# Nitrogen pressure that protects silicon nitride from a tungsten film

## Problem

A tungsten film lies on silicon nitride at 1500 K. The two solids can react to form a silicide and nitrogen gas:

$$\mathrm{Si_3N_4(s) + 5\,W(s) \rightleftharpoons W_5Si_3(s) + 2\,N_2(g)}$$

The stack is a model system with these premises:

- All solids are pure phases, and their chemical potentials do not depend on pressure.
- The gas is an ideal mixture, and a steady gas supply fixes the nitrogen partial pressure $p_{\mathrm{N_2}}$.
- Argon takes no part in the reaction.
- The standard pressure is $p^0$ = 100 kPa.

The formation data below are assumed parameters of the model. They hold per mole of compound formed from solid W, solid Si and N₂ gas at $p^0$, and they are taken as independent of temperature.

| Compound | $\Delta_f H^0$ in kJ/mol | $\Delta_f S^0$ in J/(mol K) |
|---|---|---|
| Si₃N₄ | −740 | −320 |
| W₅Si₃ | −150 | −10 |

Two ambients are given:

- **Ambient A:** argon with a nitrogen mole fraction of 2 %, at a total pressure of 100 kPa.
- **Ambient B:** a vacuum anneal with a nitrogen partial pressure of 10 Pa.

**(a)** For a metal M that forms the silicide M$_z$Si, derive the nitrogen pressure above which the contact is stable against silicide formation. Apply the result to W₅Si₃.

**(b)** Calculate this threshold pressure at 1500 K, and the nitrogen mole fraction to which it corresponds at a total pressure of 100 kPa.

**(c)** Decide for each ambient whether the contact is stable against the reaction at 1500 K.

**(d)** Decide whether the nitride without tungsten would decompose into solid silicon and nitrogen in ambient B at 1500 K.

**(e)** Find the temperature below which ambient B protects the contact.

## Solution

### (a) Stability criterion

The balanced reaction for a general metal is

$$\mathrm{Si_3N_4} + 3z\,\mathrm{M} \rightleftharpoons 3\,\mathrm{M}_z\mathrm{Si} + 2\,\mathrm{N_2}.$$

Let $\xi$ be the extent of reaction. At fixed temperature and pressure, the Gibbs energy of the solids and the gas supply together changes by $dG = \Delta_r G\,d\xi$, with

$$\Delta_r G = 3\mu(\mathrm{M}_z\mathrm{Si}) + 2\mu(\mathrm{N_2}) - \mu(\mathrm{Si_3N_4}) - 3z\,\mu(\mathrm{M}).$$

The solids keep their standard chemical potentials. For ideal nitrogen, $(\partial\mu/\partial p)_T = RT/p$. Integration from $p^0$ to $p_{\mathrm{N_2}}$ gives

$$\mu(\mathrm{N_2}) = \mu^0(\mathrm{N_2}) + RT\ln\frac{p_{\mathrm{N_2}}}{p^0}.$$

Two moles of N₂ form per mole of reaction, so

$$\Delta_r G = \Delta_r G^0 + 2RT\ln\frac{p_{\mathrm{N_2}}}{p^0}.$$

The contact is stable against the forward reaction when $\Delta_r G > 0$, that is, when

$$\boxed{p_{\mathrm{N_2}} > p_{\mathrm{eq}} = p^0\exp\!\left(-\frac{\Delta_r G^0}{2RT}\right)}$$

Below $p_{\mathrm{eq}}$ the sign of $\Delta_r G$ is reversed, and silicide formation is favoured.

For W₅Si₃, $z = 5/3$. Three formula units of W$_{5/3}$Si contain the same atoms as one unit of W₅Si₃. The formation energy of one mole of W₅Si₃ therefore enters once:

$$\Delta_r G^0 = \Delta_f G^0(\mathrm{W_5Si_3}) - \Delta_f G^0(\mathrm{Si_3N_4}).$$

The elements W and N₂ contribute zero by the convention for formation energies.

### (b) Threshold at the process temperature

With $\Delta_f G^0 = \Delta_f H^0 - T\Delta_f S^0$, the two formation energies are:

- Si₃N₄: (−740 kJ/mol) − (1500 K)(−320 J/(mol K)) = −260 kJ/mol
- W₅Si₃: (−150 kJ/mol) − (1500 K)(−10 J/(mol K)) = −135 kJ/mol

The standard reaction energy is their difference:

$\Delta_r G^0$ = (−135 kJ/mol) − (−260 kJ/mol) = 125 kJ/mol.

The thermal factor is $2RT$ = 24.9 kJ/mol. The exponent is therefore

$-\Delta_r G^0/(2RT)$ = −(125 kJ/mol)/(24.9 kJ/mol) = −5.01.

Multiplication of its exponential by $p^0$ = 100 kPa gives

**$p_{\mathrm{eq}}$ = 666 Pa.**

At a total pressure of 100 kPa this corresponds to a nitrogen mole fraction of

$x_{\mathrm{eq}} = p_{\mathrm{eq}}/p_{\mathrm{tot}}$ = **0.666 %**.

The mixture protects the contact when its nitrogen mole fraction exceeds this value.

### (c) The two ambients

In ambient A the nitrogen partial pressure is the mole fraction times the total pressure:

$p_{\mathrm{N_2}}$ = (2 %)(100 kPa) = 2000 Pa.

Substitution of $\Delta_r G^0 = -2RT\ln(p_{\mathrm{eq}}/p^0)$ into the expression for $\Delta_r G$ gives

$$\Delta_r G = 2RT\ln\frac{p_{\mathrm{N_2}}}{p_{\mathrm{eq}}}.$$

| Ambient | $p_{\mathrm{N_2}}$ in Pa | $\Delta_r G$ in kJ/mol | Contact |
|---|---|---|---|
| A | 2000 | 27.4 | stable against the reaction |
| B | 10 | −105 | silicide formation is favoured |

**Ambient A protects the model contact, and ambient B does not.** The solids and the temperature are the same in both cases. The nitrogen pressure alone changes the sign of $\Delta_r G$.

### (d) The nitride without tungsten

The decomposition is

$$\mathrm{Si_3N_4(s) \rightleftharpoons 3\,Si(s) + 2\,N_2(g)}.$$

Its standard Gibbs energy is $-\Delta_f G^0(\mathrm{Si_3N_4})$, and it also releases two moles of N₂. The argument of part (a) then gives the threshold

$$p_{\mathrm{bare}} = p^0\exp\!\left(\frac{\Delta_f G^0(\mathrm{Si_3N_4})}{2RT}\right).$$

Its value is $p_{\mathrm{bare}}$ = 2.97 Pa, which lies below the 10 Pa of ambient B. **The nitride without tungsten is stable against this decomposition in ambient B.**

The ratio of the two thresholds is

$$\frac{p_{\mathrm{eq}}}{p_{\mathrm{bare}}} = \exp\!\left(-\frac{\Delta_f G^0(\mathrm{W_5Si_3})}{2RT}\right),$$

which equals 224 here. The negative formation energy of the silicide makes this ratio greater than one, so tungsten raises the nitrogen pressure that the nitride needs. Between $p_{\mathrm{bare}}$ and $p_{\mathrm{eq}}$ the nitride is stable against decomposition into its elements, but its reaction with tungsten is favoured.

### (e) Temperature limit for ambient B

The reaction enthalpy and entropy follow from the table of formation data:

- $\Delta_r H^0$ = (−150 kJ/mol) − (−740 kJ/mol) = 590 kJ/mol
- $\Delta_r S^0$ = (−10 J/(mol K)) − (−320 J/(mol K)) = 310 J/(mol K)

At fixed nitrogen pressure,

$$\Delta_r G = \Delta_r H^0 - T\left[\Delta_r S^0 - 2R\ln\frac{p_{\mathrm{N_2}}}{p^0}\right].$$

In ambient B the pressure term is $-2R\ln(p_{\mathrm{N_2}}/p^0)$ = 153 J/(mol K), so the bracket equals 463 J/(mol K). It is positive, and $\Delta_r G$ therefore falls as the temperature rises. It reaches zero at

$$T^* = \frac{\Delta_r H^0}{\Delta_r S^0 - 2R\ln(p_{\mathrm{N_2}}/p^0)}.$$

Insertion of the values gives

$T^*$ = (590 kJ/mol)/(463 J/(mol K)) = **1274 K**.

Below $T^*$, $\Delta_r G$ is positive and ambient B protects the model contact. The process temperature of 1500 K lies above $T^*$, in agreement with part (c).

Both threshold pressures rise with temperature, and $p_{\mathrm{eq}}$ crosses the level of ambient B at $T^*$, whereas $p_{\mathrm{bare}}$ reaches that level only above the process temperature. The curves show the two thresholds against temperature for the assumed formation data. The horizontal lines mark the fixed nitrogen partial pressures of 2000 Pa in ambient A and 10 Pa in ambient B, and a contact or bare nitride is stable where its curve lies below the line of the ambient.

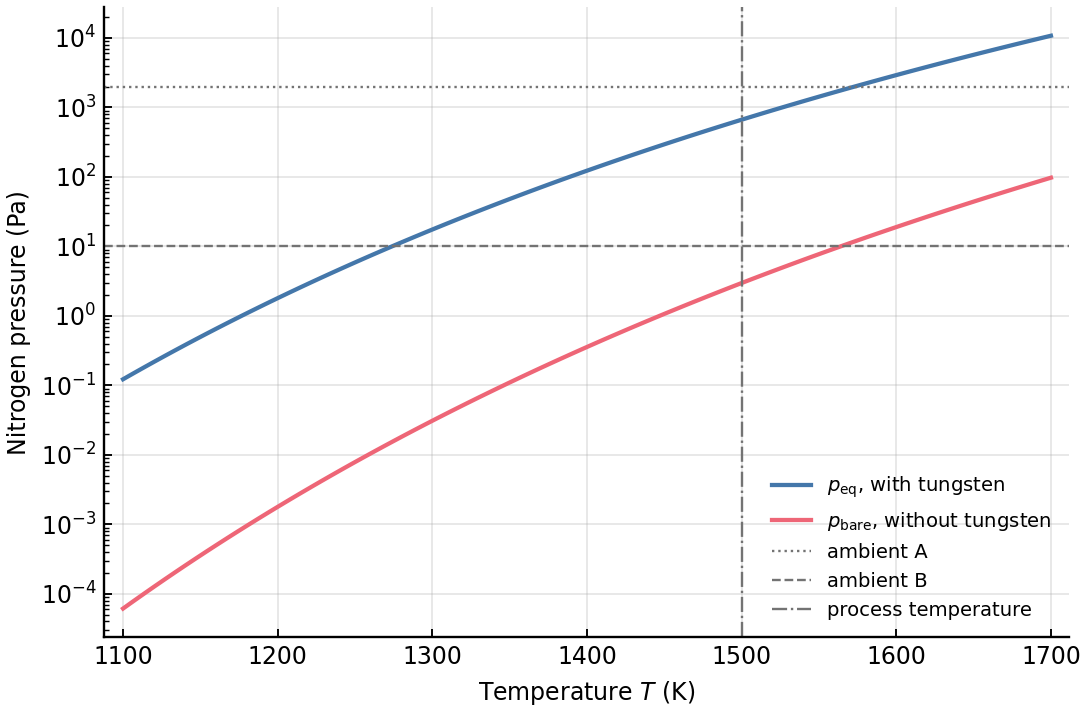

